Dear colleague,

L-spinors and S-spinors are pairs of radial functions in which the large and small components of a Dirac electron bound to a point nucleus can be expanded. I construct them from the following premises. One electron moves in the potential $-Z/r$ of a fixed point charge and obeys the Dirac equation without radiative terms. I use Hartree atomic units, in which the speed of light $c$ is the reciprocal of the fine-structure constant, and I measure the energy $\varepsilon$ from the rest energy $c^2$. The Hamiltonian, in the standard representation, and its stationary states are
\begin{equation}
H=c\,\boldsymbol{\alpha}\cdot\mathbf{p}+(\beta-1)c^2-\frac{Z}{r},\qquad
\psi=\frac1r\begin{pmatrix}P(r)\,\Omega_{\kappa m}\\ iQ(r)\,\Omega_{-\kappa m}\end{pmatrix}.
\end{equation}
Here $\kappa=-(l+1)$ for $j=l+1/2$ and $\kappa=l$ for $j=l-1/2$, so that $\kappa(\kappa+1)=l(l+1)$ in both cases. The spherical spinors have the phase convention $\boldsymbol{\sigma}\cdot\hat{\mathbf r}\,\Omega_{\kappa m}=-\Omega_{-\kappa m}$. With the abbreviation $D_\pm=d/dr\pm\kappa/r$, the operator $\boldsymbol{\sigma}\cdot\mathbf p$ turns $(P/r)\Omega_{\kappa m}$ into $(i/r)(D_+P)\Omega_{-\kappa m}$, and $H\psi=\varepsilon\psi$ becomes
\begin{equation}\label{dirac}
cD_+P=\Big(\varepsilon+2c^2+\frac Zr\Big)Q,\qquad
cD_-Q=-\Big(\varepsilon+\frac Zr\Big)P .
\end{equation}

The behaviour at the nucleus fixes the power of $r$ that the basis should carry. Put $P\simeq P_0r^\gamma$ and $Q\simeq Q_0r^\gamma$ in (\ref{dirac}) and collect the terms in $r^{\gamma-1}$. You find $c(\gamma+\kappa)P_0=ZQ_0$ and $c(\gamma-\kappa)Q_0=-ZP_0$, which have a nonzero solution when $\gamma^2=\kappa^2-Z^2/c^2$. I assume $0<Z<c|\kappa|$ and take as the boundary condition the positive root,
\begin{equation}\label{gam}
\gamma=\sqrt{\kappa^2-Z^2/c^2}.
\end{equation}

To combine this power with an exponential decay, choose a scale $\lambda>0$, set $x=2\lambda r$, and define
\begin{equation}
\varphi_n(x)=h_n^{-1/2}\,x^\gamma e^{-x/2}L_n^{2\gamma}(x),\qquad
h_n=\frac{\Gamma(n+2\gamma+1)}{n!},
\end{equation}
for $n=0,1,2,\dots$ The $L_n^a$ are the generalized Laguerre polynomials, with $L_0^a=1$ and $L_1^a=1+a-x$; I set $L_{-1}^a=0$ and $\varphi_{-1}=0$. For $a>-1$ the polynomials are orthogonal and complete with the weight $x^ae^{-x}$ and have the squared norm $\Gamma(n+a+1)/n!$. The $\varphi_n$ are therefore a complete orthonormal set on $0<x<\infty$. I shall use four standard identities, in which a prime means $d/dx$:
\begin{align}
x(L_n^a)'&=nL_n^a-(n+a)L_{n-1}^a, \label{la}\\
x(L_{n-1}^a)'&=nL_n^a-(n+a-x)L_{n-1}^a, \label{lb}\\
L_n^a-L_{n-1}^a&=L_n^{a-1}, \label{lc}\\
(L_n^a)'&=-L_{n-1}^{a+1}. \label{ld}
\end{align}
Acting on the factor $x^\gamma e^{-x/2}$, the operator $x\,d/dx$ multiplies it by $\gamma-x/2$. Add this to (\ref{la}) and (\ref{lb}) with $a=2\gamma$, and use $h_n/h_{n-1}=(n+2\gamma)/n$. The result is
\begin{equation}\label{ladder}
\begin{aligned}
x\varphi_n'&=(\nu_n-x/2)\,\varphi_n-b_n\varphi_{n-1},\\
x\varphi_{n-1}'&=-(\nu_n-x/2)\,\varphi_{n-1}+b_n\varphi_n,
\end{aligned}
\end{equation}
where $\nu_n=n+\gamma$ and $b_n=\sqrt{n(n+2\gamma)}$. Two neighbouring functions thus obey a closed first-order system, as $P$ and $Q$ do.

I now look for the combinations that bring (\ref{ladder}) into the form of (\ref{dirac}). Try
\begin{equation}\label{pair}
f_n^\pm=-s_n\varphi_{n-1}\pm t_n\varphi_n,\qquad s_n^2+t_n^2=1,
\end{equation}
with the upper sign for the large component and the lower sign for the small one. From (\ref{ladder}),
\begin{equation}\label{trial}
\begin{aligned}
x(f_n^\pm)'\pm\kappa f_n^\pm={}&(x/2-\nu_n)f_n^\mp-(b_ns_n-\kappa t_n)\varphi_n\\
&\mp(b_nt_n+\kappa s_n)\varphi_{n-1}.
\end{aligned}
\end{equation}
The last two terms add up to a multiple of the partner, $\pm N_nf_n^\mp=-N_nt_n\varphi_n\mp N_ns_n\varphi_{n-1}$, if
\begin{equation}
\begin{pmatrix}\kappa&b_n\\ b_n&-\kappa\end{pmatrix}
\begin{pmatrix}s_n\\ t_n\end{pmatrix}
=N_n\begin{pmatrix}s_n\\ t_n\end{pmatrix}.
\end{equation}
The eigenvalues of this matrix are $\pm\sqrt{b_n^2+\kappa^2}$. I take the positive one and its normalized eigenvector:
\begin{equation}\label{st}
N_n=\sqrt{n^2+2n\gamma+\kappa^2},\quad
s_n=\sqrt{\frac{N_n+\kappa}{2N_n}},\quad
t_n=\sqrt{\frac{N_n-\kappa}{2N_n}} .
\end{equation}
For $n=0$ you have $N_0=|\kappa|$. If $\kappa<0$, then $s_0=0$ and $t_0=1$, so $f_0^\pm=\pm\varphi_0$. If $\kappa>0$, then $t_0=0$, and the pair vanishes because $\varphi_{-1}=0$. The index therefore starts at $n_0=0$ for $\kappa<0$ and at $n_0=1$ for $\kappa>0$, and $t_n>0$ for every $n\ge n_0$.

These pairs are the L-spinors. To write them with polynomials, note that for $n\ge1$ the coefficient of $L_n^{2\gamma}$ in (\ref{pair}), relative to that of $L_{n-1}^{2\gamma}$, has the magnitude $(t_n/s_n)\sqrt{h_{n-1}/h_n}$. Since $t_n/s_n=(N_n-\kappa)/b_n$, this equals $(N_n-\kappa)/(n+2\gamma)$. Hence
\begin{equation}\label{L}
f_n^\pm=C_n\,x^\gamma e^{-x/2}\Big[-L_{n-1}^{2\gamma}(x)\pm\frac{N_n-\kappa}{n+2\gamma}\,L_n^{2\gamma}(x)\Big],
\end{equation}
where matching the coefficient of $L_n^{2\gamma}$ to $t_nh_n^{-1/2}$ gives
\begin{equation}
C_n^2=\frac{n!\,(n+2\gamma)}{2N_n(N_n-\kappa)\,\Gamma(n+2\gamma)},\qquad C_n>0 .
\end{equation}
This form also covers $n=0$ with $\kappa<0$. Dividing (\ref{trial}) by $r$, and using $x\,d/dx=r\,d/dr$ and $x/(2r)=\lambda$, I obtain the two relations on which the rest depends:
\begin{equation}\label{key}
\begin{aligned}
D_+f_n^+&=\Big(\lambda+\frac{N_n-\nu_n}{r}\Big)f_n^-,\\
D_-f_n^-&=\Big(\lambda-\frac{N_n+\nu_n}{r}\Big)f_n^+ .
\end{aligned}
\end{equation}
By (\ref{gam}) and (\ref{st}), the two coefficients of $1/r$ are linked by
\begin{equation}\label{link}
(N_n-\nu_n)(N_n+\nu_n)=\kappa^2-\gamma^2=Z^2/c^2 .
\end{equation}

The first property is the tridiagonal overlap. Large and small components occupy different entries of $\psi$, so the norm involves products of two functions $f^+$ or of two functions $f^-$. At a common $\lambda$, the functions $f_n^\pm$ and $f_{n+1}^\pm$ share the single term $\varphi_n$, and functions whose indices differ by two or more share none. Orthonormality of the $\varphi_n$ then gives, for $G^\pm_{mn}=\int_0^\infty f_m^\pm f_n^\pm\,dx$,
\begin{equation}\label{gram}
G^\pm_{nn}=1,\qquad
G^\pm_{n,n+1}=G^\pm_{n+1,n}=\mp t_ns_{n+1},
\end{equation}
and $G^\pm_{mn}=0$ for $|m-n|\ge2$. Each new $f_n^\pm$ brings in a new $\varphi_n$ with a nonzero coefficient. Any finite set is therefore linearly independent, and its overlap matrix is positive definite.

Each of the two sets is also complete. Let a square-integrable function $F$, with coefficients $F_n$ in the $\varphi_n$, be orthogonal to all the $f_n^+$ or to all the $f_n^-$. Then $t_n|F_n|=s_n|F_{n-1}|$ for $n\ge n_0$. For $\kappa<0$ this gives $F_0=0$, and the other coefficients vanish in turn. For $\kappa>0$ you have $s_n>t_n$, so $|F_n|\ge|F_{n-1}|$; since Bessel's inequality requires $F_n\to0$, all the coefficients vanish again. In both cases $F=0$.

The second property is that one pair solves the Dirac equation when its scale is suitably chosen. Put $P=f_n^+$ and $Q=\rho f_n^-$ in (\ref{dirac}), with a constant $\rho$, and replace the derivatives by (\ref{key}). The first equation becomes a multiple of $f_n^-$ and the second a multiple of $f_n^+$. They hold for all $r$ when the constant terms and the terms in $1/r$ agree separately:
\begin{align}
c(N_n-\nu_n)&=Z\rho, & c\rho\,(N_n+\nu_n)&=Z, \label{ma}\\
c\lambda&=(\varepsilon+2c^2)\rho, & c\rho\lambda&=-\varepsilon . \label{mb}
\end{align}
The two conditions (\ref{ma}) give the same $\rho$ because of (\ref{link}), and together they give $\rho+1/\rho=2cN_n/Z$. Eliminating $\varepsilon$ from (\ref{mb}) gives $\lambda(\rho+1/\rho)=2c$. These results fix $\lambda$, and the last condition then fixes the energy:
\begin{equation}\label{state}
\lambda=\frac{Z}{N_n},\qquad
\rho_n=\frac{Z}{c\,(N_n+\nu_n)},\qquad
\varepsilon_n=-\frac{Z^2}{N_n(N_n+\nu_n)} .
\end{equation}
With (\ref{link}) you can rewrite the energy as
\begin{equation}\label{somm}
\varepsilon_n=c^2\Big(\frac{\nu_n}{N_n}-1\Big)
=c^2\Big[1+\frac{Z^2}{c^2(n+\gamma)^2}\Big]^{-1/2}-c^2,
\end{equation}
which is Sommerfeld's formula for the principal quantum number $n_{\mathrm p}=n+|\kappa|$. At $\lambda=Z/N_n$ the pair $(f_n^+,\rho_nf_n^-)$ is thus the exact bound state $n$ of (\ref{dirac}), up to normalization. Since $f_n^+$ and $f_n^-$ have equal norms and $\rho_n^2=(N_n-\nu_n)/(N_n+\nu_n)$, the small component carries the fraction
\begin{equation}\label{share}
\frac{\rho_n^2}{1+\rho_n^2}=\frac{N_n-\nu_n}{2N_n}
\end{equation}
of the probability.

For a basis-set calculation, take $M$ linearly independent pairs and expand $P=\sum_jp_jf_j^+$ and $Q=\sum_jq_jf_j^-$, with the $p_j$ and $q_j$ independent. From here on $i$ and $j$ label pairs, and I let pair $j$ have its own scale $\lambda_j$. Define
\begin{equation}
\begin{gathered}
S^\pm_{ij}=\int_0^\infty f_i^\pm f_j^\pm\,dr,\qquad
R^\pm_{ij}=\int_0^\infty f_i^\pm f_j^\pm\,\frac{dr}{r},\\
\Pi_{ij}=\int_0^\infty f_i^-\,D_+f_j^+\,dr .
\end{gathered}
\end{equation}
These integrals converge because $\gamma>0$. For the same reason the product $f_i^+f_j^-$ vanishes at the origin as well as at infinity, and integration by parts gives $\int_0^\infty f_i^+D_-f_j^-\,dr=-\Pi_{ji}$. Project the second equation of (\ref{dirac}) on the $f_i^+$ and the first on the $f_i^-$. You obtain the real symmetric eigenvalue problem
\begin{equation}\label{matrix}
\begin{pmatrix}-ZR^+&c\,\Pi^{\mathsf T}\\ c\,\Pi&-ZR^--2c^2S^-\end{pmatrix}
\begin{pmatrix}p\\ q\end{pmatrix}
=\varepsilon\begin{pmatrix}S^+&0\\ 0&S^-\end{pmatrix}
\begin{pmatrix}p\\ q\end{pmatrix}.
\end{equation}
The first relation (\ref{key}) removes the derivative from $\Pi$:
\begin{equation}\label{Pi}
\Pi_{ij}=\lambda_jS^-_{ij}+(N_j-\nu_j)R^-_{ij}.
\end{equation}
A function that satisfies (\ref{dirac}) at every point satisfies each projection of it. If the basis contains pair $n$ at the scale $Z/N_n$, then $\varepsilon_n$ is an eigenvalue of (\ref{matrix}), whatever the other pairs are.

For L-spinors with a common scale, $S^\pm=G^\pm/(2\lambda)$, and $R^\pm$ follows from the integrals $W_{mn}=\int_0^\infty\varphi_m\varphi_n\,dx/x$. Repeated use of (\ref{lc}) gives $L_n^{2\gamma}=\sum_{k=0}^nL_k^{2\gamma-1}$, and the polynomials in this sum are orthogonal with the weight $x^{2\gamma-1}e^{-x}$ that occurs in $W_{mn}$. For $m\le n$, therefore,
\begin{equation}
W_{mn}=W_{nm}=\frac{1}{\sqrt{h_mh_n}}\sum_{k=0}^m\frac{\Gamma(k+2\gamma)}{k!}
=\frac1{2\gamma}\sqrt{\frac{h_m}{h_n}} .
\end{equation}
The sum telescopes because its term $k$ equals $(h_k-h_{k-1})/(2\gamma)$, with $h_{-1}=0$. Inserting (\ref{pair}), and counting any $W$ with an index $-1$ as zero, I find
\begin{equation}\label{R}
\begin{aligned}
R^\pm_{mn}={}&s_ms_nW_{m-1,n-1}+t_mt_nW_{mn}\\
&\mp s_mt_nW_{m-1,n}\mp t_ms_nW_{m,n-1}.
\end{aligned}
\end{equation}
Every element of (\ref{matrix}) is now known in closed form.

The third property concerns the limit $c\to\infty$ at fixed $Z$, $\lambda$, $n$ and $\kappa$. Then $\gamma\to|\kappa|$, and both $N_n$ and $\nu_n$ tend to $n_{\mathrm p}$. For $\kappa<0$ you have $|\kappa|=l+1$, and the ratio $(N_n-\kappa)/(n+2\gamma)$ tends to 1. By (\ref{lc}), the bracket of $f_n^+$ in (\ref{L}) becomes $L_n^{2l+1}$. For $\kappa>0$ you have $\kappa=l$, and the ratio tends to $n/(n+2l)$. By (\ref{la}) and (\ref{ld}), the bracket becomes
\begin{equation}
\frac{nL_n^{2l}-(n+2l)L_{n-1}^{2l}}{n+2l}=-\frac{x\,L_{n-1}^{2l+1}}{n+2l},
\end{equation}
and the extra factor $x$ raises the power at the origin from $l$ to $l+1$. For both signs of $\kappa$, then,
\begin{equation}\label{sturm}
f_n^+\to\text{const}\times x^{l+1}e^{-x/2}L_{n_{\mathrm p}-l-1}^{2l+1}(x).
\end{equation}
By (\ref{link}), $N_n-\nu_n$ vanishes as $1/c^2$, so the first relation (\ref{key}) becomes
\begin{equation}\label{rkb}
f_n^-=\lambda^{-1}D_+f_n^+ .
\end{equation}
This is restricted kinetic balance: each small-component function is proportional to the radial part of $\boldsymbol{\sigma}\cdot\mathbf p$ applied to its own large-component partner. Insert (\ref{rkb}) in the second relation (\ref{key}) and use $D_-D_+=d^2/dr^2-l(l+1)/r^2$. The limiting function obeys
\begin{equation}
\Big[-\frac12\frac{d^2}{dr^2}+\frac{l(l+1)}{2r^2}-\frac{n_{\mathrm p}\lambda}{r}\Big]f_n^+=-\frac{\lambda^2}{2}f_n^+ .
\end{equation}
This equation, in which the energy is fixed and the charge $n_{\mathrm p}\lambda$ is the eigenvalue, defines the Coulomb Sturmians. The L-spinors therefore reduce to Sturmians paired by restricted kinetic balance.

The matrix problem has a corresponding limit. The lower row of (\ref{matrix}) gives
\begin{equation}
cq=\big[2S^-+(\varepsilon S^-+ZR^-)/c^2\big]^{-1}\Pi p .
\end{equation}
For an eigenvalue that stays bounded as $c\to\infty$, the bracket tends to $2S^-$, and the upper row becomes
\begin{equation}
(T-ZR^+)\,p=\varepsilon S^+p,\qquad T=\tfrac12\,\Pi^{\mathsf T}(S^-)^{-1}\Pi .
\end{equation}
In the same limit (\ref{Pi}) reads $\Pi_{ij}=\lambda_jS^-_{ij}$. With (\ref{rkb}) and one integration by parts,
\begin{equation}
\begin{aligned}
T_{ij}&=\tfrac12\lambda_i\lambda_jS^-_{ij}
=\tfrac12\int_0^\infty(D_+f_i^+)(D_+f_j^+)\,dr\\
&=\int_0^\infty f_i^+\Big[-\frac12\frac{d^2}{dr^2}+\frac{l(l+1)}{2r^2}\Big]f_j^+\,dr .
\end{aligned}
\end{equation}
This is the Schr\"odinger kinetic-energy matrix. At any finite $M$, the bounded eigenvalues therefore tend to those of the Schr\"odinger equation projected on the limiting large-component functions.

The S-spinors arise when you enlarge the basis by varying the scale instead of the index. Keep the lowest member, $n=n_0$, and give it $M$ distinct exponents $\lambda_j$. For $\kappa<0$ that member is $\pm\varphi_0$, so, apart from a factor common to both components, the S-spinors are
\begin{equation}\label{Sneg}
g_j^\pm=\pm r^\gamma e^{-\lambda_jr}\qquad(\kappa<0).
\end{equation}
For $\kappa>0$ the bracket in (\ref{L}) with $n=1$ is
\begin{equation}\label{one}
-1\pm(N_1-\kappa)\mp\frac{N_1-\kappa}{1+2\gamma}\,x .
\end{equation}
Set $x=2\lambda_jr$ and divide both components by $-2(N_1-\kappa)/(1+2\gamma)$. This gives
\begin{equation}\label{Spos}
\begin{gathered}
g_j^\pm=\pm r^\gamma e^{-\lambda_jr}\,(A^\pm+\lambda_jr)\qquad(\kappa>0),\\
A^\pm=\frac{(1+2\gamma)(\kappa\pm1-N_1)}{2(N_1-\kappa)} .
\end{gathered}
\end{equation}
Polynomials multiplied by distinct exponentials are linearly independent, so these pairs can serve in (\ref{matrix}). A common factor leaves (\ref{key}) unchanged, so each of them obeys (\ref{key}) with its own $\lambda_j$, and (\ref{Pi}) and the kinetic-balance limit carry over. The set holds the lowest state of the given $\kappa$ if one exponent equals $Z/N_{n_0}$. As $c\to\infty$ with $\kappa>0$, you have $N_1\to\kappa+1$ and hence $A^+\to0$. For both signs of $\kappa$ the large component then tends to a multiple of the Slater function $r^{l+1}e^{-\lambda_jr}$.

The S-spinor integrals follow from $\int_0^\infty r^{a}e^{-br}dr=\Gamma(a+1)/b^{a+1}$, valid for $a>-1$ and $b>0$. For $\kappa<0$, with each function (\ref{Sneg}) scaled to unit norm,
\begin{equation}\label{Sint}
S^\pm_{ij}=\Big(\frac{2\sqrt{\lambda_i\lambda_j}}{\lambda_i+\lambda_j}\Big)^{2\gamma+1},\qquad
R^\pm_{ij}=\frac{\lambda_i+\lambda_j}{2\gamma}\,S^\pm_{ij},
\end{equation}
and $N_j-\nu_j=|\kappa|-\gamma$ in (\ref{Pi}). All these overlaps are positive, so the tridiagonal form is lost.

Here, finally, are the numbers for the $2s_{1/2}$ level of Fe$^{25+}$ under the premises above. It has $Z=26$, $\kappa=-1$ and $n=1$. With $c=137.0360$, equations (\ref{gam}) and (\ref{st}) give $\gamma=0.981836$ and $N_1=\sqrt{2+2\gamma}=1.990897$. From (\ref{state}), the scale at which one pair holds the state is $\lambda=13.05944$ inverse bohr, the amplitude ratio is $\rho_1=0.04776$, and
\begin{equation}
\varepsilon_1=-85.468958\ \text{hartree}=-2325.73\ \text{eV}.
\end{equation}
This lies $26.37$ eV below the limit $-Z^2/8$ that (\ref{state}) takes as $c\to\infty$. The bracket (\ref{one}) holds for $\kappa=-1$ too, and with $1+2\gamma=N_1^2-1$ it gives, up to a common factor,
\begin{equation}\label{twos}
\begin{aligned}
P&=x^\gamma e^{-x/2}\Big[N_1-\frac{x}{N_1-1}\Big],\\
Q&=-\rho_1\,x^\gamma e^{-x/2}\Big[N_1+2-\frac{x}{N_1-1}\Big].
\end{aligned}
\end{equation}
The large component has its node at $x=N_1(N_1-1)$, that is, at $r=0.07553$ bohr. By (\ref{share}), the small component carries the fraction $0.00228$ of the probability. By (\ref{gram}), the overlaps of $f_1^+$ with its two neighbours are $G^+_{01}=-0.4989$ and $G^+_{12}=-0.4999$.

In each of the following solutions of (\ref{matrix}), $M$ eigenvalues lie below $-2c^2$ and $M$ lie above. I assign the lowest of the upper group to $1s_{1/2}$ and the second to $2s_{1/2}$. The two L-spinors $n=0,1$ at the scale $Z/N_1$, with the elements (\ref{gram}), (\ref{Pi}) and (\ref{R}), give $-85.468958$ hartree for $2s_{1/2}$, equal to $\varepsilon_1$ as proved above. At an assumed different scale, $\lambda=20$ inverse bohr, the L-spinors $n=0,\dots,M-1$ give:
\begin{center}
\begin{tabular}{crr}
$M$ & $\varepsilon$ (hartree) & $\varepsilon-\varepsilon_1$ (hartree)\\ \hline
2 & $-39.347859$ & $46.121099$\\
4 & $-84.834518$ & $0.634440$\\
6 & $-85.462346$ & $0.006612$\\
8 & $-85.468916$ & $0.000042$
\end{tabular}
\end{center}
The magnitude of the error falls with each enlargement in the table.

The $2s_{1/2}$ eigenvalue $\varepsilon$ of (\ref{matrix}) is plotted against the common scale $\lambda$ for the same four sets of L-spinors, with $Z=26$ and $\kappa=-1$ held fixed. All four curves meet the exact energy $\varepsilon_1$ at $\lambda=Z/N_1=13.06$ inverse bohr, where the pair $n=1$ alone holds the state. With $M=2$ the eigenvalue rises steeply on either side of this scale, but as $M$ grows you see a widening plateau on which the choice of $\lambda$ hardly matters.

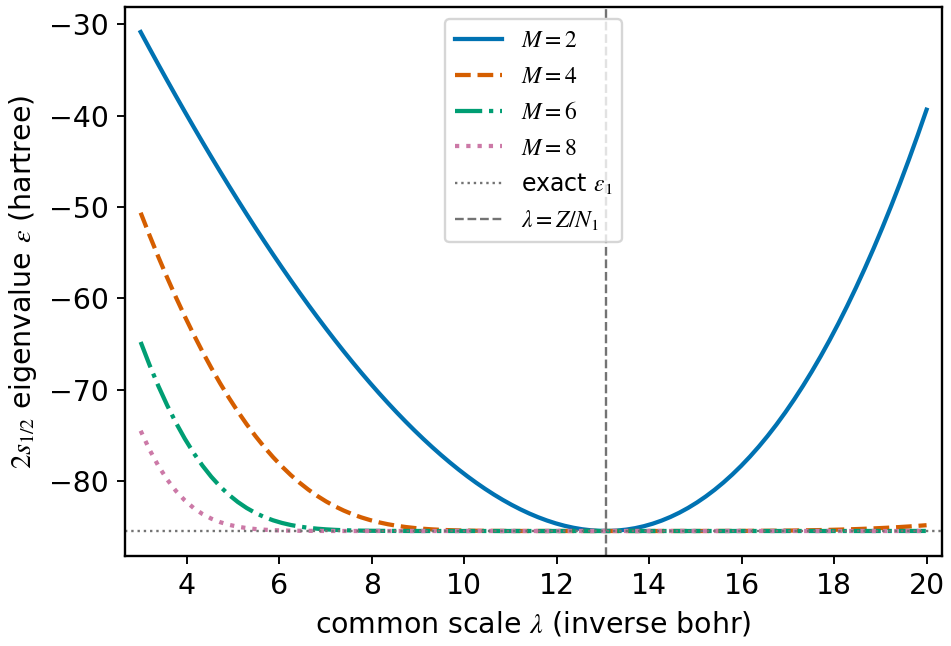

No finite set of the S-spinors (\ref{Sneg}) holds this state, because (\ref{twos}) contains a term $r^{\gamma+1}e^{-\lambda r}$, which is linearly independent of the functions $r^\gamma e^{-\lambda_jr}$. To approximate it, take six exponents in geometric progression, with an assumed smallest exponent of $6$ inverse bohr and an assumed ratio of $1.5$. Equations (\ref{Sint}), (\ref{Pi}) and (\ref{matrix}) then place the $2s_{1/2}$ level at $-85.4549$ hartree, which differs from $\varepsilon_1$ by $0.38$ eV.